\section*{Excess ultrasonic absorption of a single relaxation: margin comments}

\paragraph{The result under comment.}
A sound wave of angular frequency $\omega=2\pi f$ disturbs the equilibrium
\begin{equation}
\mathrm{Mg^{2+}+SO_4^{2-}\rightleftharpoons MgSO_4}
\end{equation}
in a model sea water. The pressure amplitude falls as $e^{-\alpha z}$. With wavelength $\lambda$, the excess absorption per wavelength, $\mu=\alpha_{\rm exc}\lambda$, and the total absorption are
\begin{equation}
\mu=\frac{2\mu_{\max}\,\omega\tau}{1+\omega^2\tau^2},\qquad
\mu_{\max}=\frac{\pi\Gamma(\Delta V_S)^2}{2RT\kappa_S},\qquad
\frac{\alpha}{f^2}=\frac{A}{1+(f/f_c)^2}+B,
\label{result}
\end{equation}
with $f_c=1/(2\pi\tau)$ and $\Delta V_S=\Delta V-\alpha_p\Delta H/(\rho c_p)$. The term $B$ holds every other absorption and is taken as independent of $f$.

\paragraph{The problem.}
The following readings at 288 K were made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{ccc}
reading & $f$ / kHz & $\alpha$ / km$^{-1}$\\
1 & 40 & 1.13\\
2 & 120 & 5.27\\
3 & 600 & 18.4\\
4 & 250 & 9.12
\end{tabular}
\end{center}

Each $\alpha$ has an independent relative standard error of 2 per cent; the frequencies are taken as free of error. Find $f_c$, $A$, $B$, $\mu_{\max}$, $|\Delta V_S|$ and the two rate constants. Readings 1 to 3 fix the parameters, and reading 4 tests them.

\paragraph{On $\Delta V_S$: why enthalpy enters a volume.}
Take a fluid element of volume $V$ and heat capacity $C=V\rho c_p$ at frozen composition. Let $\xi$ be the small advance of association in moles, $\mathcal A$ the affinity, zero at equilibrium, and $g=-(\partial\mathcal A/\partial\xi)_{T,p}$. Without heat conduction, the entropy is constant to first order:
\begin{equation}
0=\frac{C}{T}\,\delta T-V\alpha_p\,\delta p+\Delta S\,\xi .
\end{equation}
The affinity and volume change by
\begin{equation}
\delta\mathcal A=\Delta S\,\delta T-\Delta V\,\delta p-g\xi,\qquad
\delta V=V\alpha_p\,\delta T-V\kappa_T\,\delta p+\Delta V\,\xi .
\end{equation}
Eliminating $\delta T$ gives
\begin{equation}
\delta\mathcal A=-\Delta V_S\,\delta p-g_S\xi,\qquad
\delta V=-V\kappa_\infty\,\delta p+\Delta V_S\,\xi,
\label{adiabatic}
\end{equation}
where $\kappa_\infty$ is the adiabatic compressibility at frozen composition and
\begin{equation}
\Delta V_S=\Delta V-\frac{V\alpha_pT\Delta S}{C},\qquad
g_S=g+\frac{T(\Delta S)^2}{C}.
\end{equation}
At equilibrium $T\Delta S=\Delta H$, which yields the stated $\Delta V_S$.

\paragraph{On $\Gamma$: which concentration it is.}
Define $\Gamma=RT/(Vg_S)$. If the activities are proportional to the amounts of solute at fixed amount of solvent, then
\begin{equation}
\frac1\Gamma=\frac1{c_{\rm Mg}}+\frac1{c_{\rm SO_4}}+\frac1{c_{\rm MgSO_4}}
+\frac{(\Delta H)^2}{RT^2\rho c_p}.
\label{Gamma}
\end{equation}
The last term comes from the temperature change at constant entropy. Setting $\delta\mathcal A=0$ in \eqref{adiabatic} gives the part of the compressibility that can relax:
\begin{equation}
\delta\kappa=\frac{\Gamma(\Delta V_S)^2}{RT}.
\end{equation}

\paragraph{On $\tau$: which conditions are held.}
Let $r_0$ be the equal forward and backward rate per volume at equilibrium. Mass action gives the net rate $r_0\mathcal A/(RT)$ to first order, so \eqref{adiabatic} leads to
\begin{equation}
\frac{d\xi}{dt}=-\frac{\xi-\xi_{\rm eq}}{\tau},\qquad \frac1\tau=\frac{r_0}{\Gamma}.
\label{tau}
\end{equation}
Thus $\tau$ belongs to constant entropy and pressure. For $\delta p\propto e^{i\omega t}$ the response is $\xi=\xi_{\rm eq}/(1+i\omega\tau)$, and the compressibility becomes
\begin{equation}
\kappa(\omega)=\kappa_\infty+\frac{\delta\kappa}{1+i\omega\tau}.
\end{equation}

\paragraph{On the factors $\pi$ and 2.}
The wavenumber obeys $k^2=\omega^2\rho\kappa(\omega)$. To first order in $\delta\kappa/\kappa_S$, with sound speed $u$,
\begin{equation}
\alpha_{\rm exc}=-\operatorname{Im}k=\frac{\omega}{2u}\,\frac{\delta\kappa}{\kappa_S}\,
\frac{\omega\tau}{1+\omega^2\tau^2}.
\end{equation}
Multiplication by $\lambda=2\pi u/\omega$ leaves the prefactor $\pi\,\delta\kappa/\kappa_S$. The function $\omega\tau/(1+\omega^2\tau^2)$ peaks at $\omega\tau=1$ with value $1/2$. Hence $\mu_{\max}=\pi\,\delta\kappa/(2\kappa_S)$, and the 2 in \eqref{result} restores the prefactor.

\paragraph{On the passage from $\mu$ to $\alpha/f^2$.}
Since $\alpha_{\rm exc}=\mu f/u$, division by $f^2$ gives the first term of the third formula in \eqref{result}, with
\begin{equation}
A=\frac{2\mu_{\max}}{u f_c}.
\label{A}
\end{equation}
The background $B$ is added to it and is no part of $\mu$. The peak belongs to $\mu$: the excess $\alpha_{\rm exc}=Af^2/(1+f^2/f_c^2)$ has the positive slope $2Af/(1+f^2/f_c^2)^2$ and reaches half its plateau $Af_c^2$ at $f_c$.

\paragraph{On extracting $f_c$ without a fit.}
Write $y_j=\alpha_j/f_j^2$, $x_j=f_j^2$ and $X=f_c^2$. Differences remove $B$, and their ratio removes $A$:
\begin{equation}
Q\equiv\frac{y_1-y_2}{y_2-y_3}\,\frac{x_3-x_2}{x_2-x_1}=\frac{X+x_3}{X+x_1},\qquad
X=\frac{x_3-Qx_1}{Q-1}.
\label{X}
\end{equation}
The other two parameters follow as
\begin{equation}
A=\frac{(y_1-y_2)(X+x_1)(X+x_2)}{X(x_2-x_1)},\qquad
B=y_3-\frac{AX}{X+x_3}.
\end{equation}
For $x_1<x_2<x_3$, a positive $X$ requires $1<Q<x_3/x_1$. Here $Q=$ 29.2 and $x_3/x_1=$ 225, so the condition is met. The readings give $y_1=$ 706, $y_2=$ 366 and $y_3=$ 51.1 km$^{-1}$ MHz$^{-2}$, and from them $f_c=$ 105 kHz, $\tau=$ 1510 ns, $A=$ 776 km$^{-1}$ MHz$^{-2}$ and $B=$ 27.9 km$^{-1}$ MHz$^{-2}$.

With an assumed sound speed of 1500 m/s, \eqref{A} gives $10^6\mu_{\max}=$ 61.4.

\paragraph{On how errors reach $f_c$.}
Let $\epsilon_j=\delta\alpha_j/\alpha_j=\delta y_j/y_j$. Differentiating \eqref{X} gives $\delta f_c/f_c=\sum_jh_j\epsilon_j$ with
\begin{equation}
h_1=-\frac{\Lambda y_1}{2(y_1-y_2)},\quad
h_2=\frac{\Lambda y_2}{2}\left(\frac1{y_1-y_2}+\frac1{y_2-y_3}\right),\quad
h_3=-\frac{\Lambda y_3}{2(y_2-y_3)},
\end{equation}
\begin{equation}
\Lambda=\frac{(X+x_1)(X+x_3)}{X(x_3-x_1)}.
\end{equation}
The coefficients are −1.23, 1.33 and −0.0961. Independent errors add in squares, so the relative standard error of $f_c$ is 3.6 per cent, or 3.8 kHz. The coefficients sum to zero: a calibration factor common to all readings leaves $f_c$ unchanged.

\paragraph{On how errors reach $\mu_{\max}$ and $B$.}
At fixed $u$, $\mu_{\max}\propto A\sqrt X$. Therefore $\delta\mu_{\max}/\mu_{\max}=\sum_jm_j\epsilon_j$ with
\begin{equation}
m_1=\frac{y_1}{y_1-y_2}+2Gh_1,\quad
m_2=-\frac{y_2}{y_1-y_2}+2Gh_2,\quad m_3=2Gh_3,
\end{equation}
\begin{equation}
G=\frac{X}{X+x_1}+\frac{X}{X+x_2}-\frac12 .
\end{equation}
These coefficients are 0.0844, 1.07 and −0.156; they sum to one, so a common calibration factor passes fully into $\mu_{\max}$. The relative standard error is 2.2 per cent, and reading 2 supplies 97 per cent of the variance.

For the background, $\delta B=\sum_jb_j\epsilon_j$ with
\begin{equation}
b_j=y_3\delta_{j3}-(y_3-B)\left(m_j+h_j\frac{x_3-X}{x_3+X}\right),
\end{equation}
where $\delta_{j3}$ is 1 for $j=3$ and 0 otherwise. The standard error of $B$ is 1.6 km$^{-1}$ MHz$^{-2}$.

\paragraph{On combining inferred quantities.}
The errors of $f_c$ and $\mu_{\max}$ come from the same readings and are correlated. By \eqref{A}, the coefficients for $A$ are $m_j-h_j$, and its relative standard error is 2.7 per cent. Treating $f_c$ and $\mu_{\max}$ as independent would give 4.2 per cent.

\paragraph{On testing the single relaxation.}
Three readings determine three parameters and leave no residual. At 250 kHz the inferred curve predicts 9.07 km$^{-1}$, against the unused reading of 9.12 km$^{-1}$. The difference is smaller than the standard error of that reading, so reading 4 gives no ground for a second relaxation.

The inferred curve through readings 1 to 3 also passes close to the unused reading 4. It shows $\alpha/f^2$ against frequency, with $A$, $B$ and $f_c$ held at the values found from the first three readings. The relaxation term alone falls below the background $B$ at 550 kHz, so of the four readings only reading 3 lies where the background is the larger part.

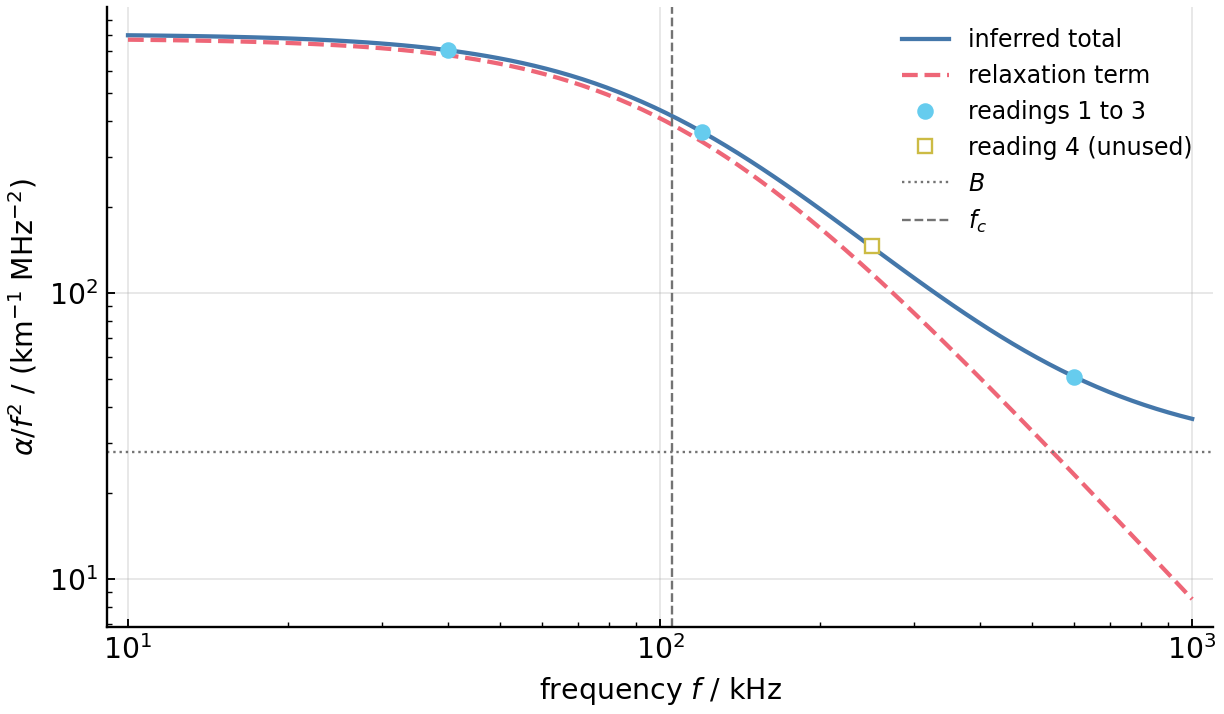

\paragraph{On what $\mu_{\max}$ says about volume.}
The inversion needs further assumed parameters of the model: free $\mathrm{Mg^{2+}}$, free $\mathrm{SO_4^{2-}}$ and $\mathrm{MgSO_4}$ at 45, 20 and 5 mol m$^{-3}$; $\rho=$ 1030 kg m$^{-3}$; $c_p=$ 4000 J kg$^{-1}$ K$^{-1}$; $10^4\alpha_p=$ 2.0 K$^{-1}$; and $\Delta H=$ 20 kJ mol$^{-1}$ for association. All are taken as free of error. Then $\Gamma=$ 3.67 mol m$^{-3}$; the thermal term in \eqref{Gamma} is 0.052 per cent of $1/\Gamma$. With $\kappa_S=1/(\rho u^2)$,
\begin{equation}
|\Delta V_S|=\sqrt{\frac{2RT\kappa_S\mu_{\max}}{\pi\Gamma}} .
\end{equation}
This is 3.32 cm$^3$ mol$^{-1}$. The square root halves the relative error, leaving 0.036 cm$^3$ mol$^{-1}$.

The absorption fixes no sign. Adding $\alpha_p\Delta H/(\rho c_p)$ to either root leaves two candidates for the association volume, $\Delta V=$ 4.29 or −2.34 cm$^3$ mol$^{-1}$, with the same standard error.

\paragraph{On what $f_c$ says about rates.}
Equation \eqref{tau} gives $r_0=2\pi f_c\Gamma$. With constant activity coefficients absorbed in the rate constants, dissociation and association have
\begin{equation}
k_d=\frac{2\pi f_c\Gamma}{c_{\rm MgSO_4}},\qquad
k_a=\frac{2\pi f_c\Gamma}{c_{\rm Mg}c_{\rm SO_4}} .
\end{equation}
For the model these are $k_d=$ 487 ms$^{-1}$ and $k_a=$ 2.70 m$^3$ mol$^{-1}$ ms$^{-1}$. Both carry the relative standard error of $f_c$, 3.6 per cent.